When Wannier spreads are computed from augmented overlaps, the sphere contribution enters through the Fourier transform $Q(b)$ of a short-ranged density, where $b$ is the spacing of the $k$ mesh. On a fine mesh $b$ times the sphere radius is small, and $Q(b)$ is nearly its value $q=Q(0)$. What the replacement $Q(b)\to q$ does to the spread can be seen in real space.

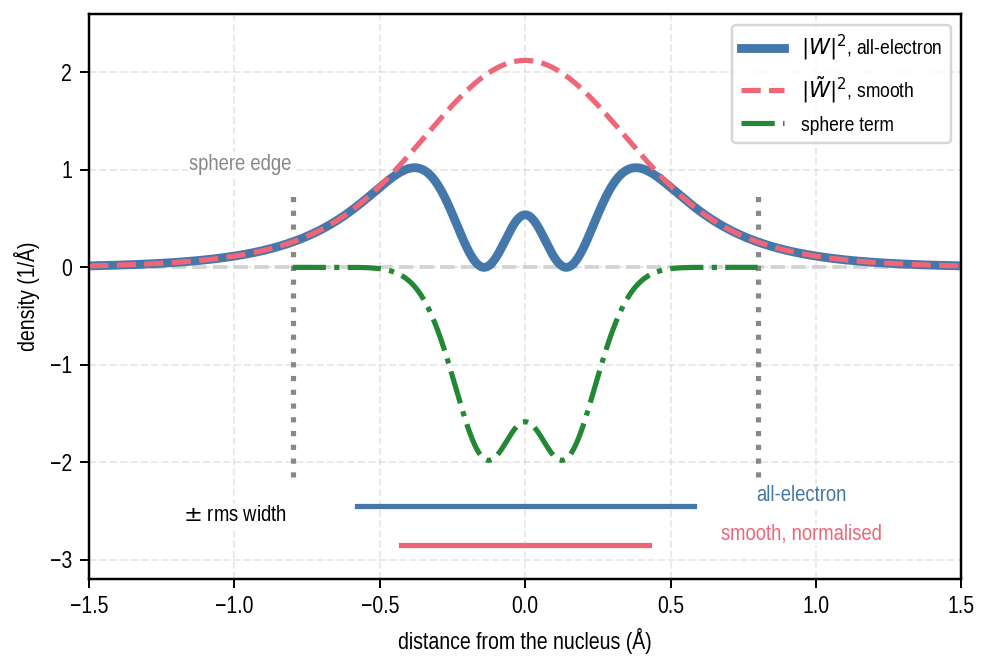

The blue density belongs to a bound state with two nodes in a one-dimensional Gaussian well, which serves as the Wannier function of a crystal of widely separated wells. Inside the sphere the smooth function is a polynomial joined to the true one at the edge. The green curve is the difference of the two densities, and $Q(b)$ is its transform. Its area is $q$: multiply the depth of the trough by its width at half depth, about half an ångström, and the result is close to $-1$. The smooth density therefore holds about twice the unit charge of the blue one; integration gives 2.03.

Since everything is centred on the nucleus, the spread is the second moment, read from the overlap at order $b^2$. To that order

$$Q(b)=q-\tfrac12 b^2Q^{(2)},\qquad Q^{(2)}=\int s^2Q(s)\,ds ,$$

with $s$ the distance from the nucleus and $Q(s)$ the green curve. Keeping only $q$ means squeezing the green trough into a spike at $s=0$. The area survives, so the total charge is still exactly 1 and no divergence warns of an error. But a spike at the origin has no second moment. The spread that comes out is then that of the red dashed density alone, taken without renormalisation.

The bars at the bottom supply the numbers. The lower one, for the normalised smooth density, has a half-length of 0.427 Å, so the unnormalised second moment is $2.03\times0.427^2\approx0.37$ Å$^2$. The correct spread is the square of the upper bar's half-length. Comparing the two shows that the spike overestimates the spread by about a tenth. The sign follows from the trough: it removes charge at finite distance from the nucleus, whereas the spike removes it where it costs nothing.

Refining the mesh does not help. The missing second moment is $Q^{(2)}\approx-0.034$ Å$^2$. At $b=0.05$ Å$^{-1}$ it changes the overlap by only $4\times10^{-5}$, but extracting the spread multiplies that change by $2/b^2=800$ and restores the full 0.034 Å$^2$. Halve $b$, and the first factor falls fourfold while the second rises fourfold. The error is set by the width of the green trough, which no choice of mesh alters.

In this symmetric case the centre is unharmed. Where the sphere density is lopsided, the spike also discards its dipole, and the centre acquires an error that is equally independent of $b$.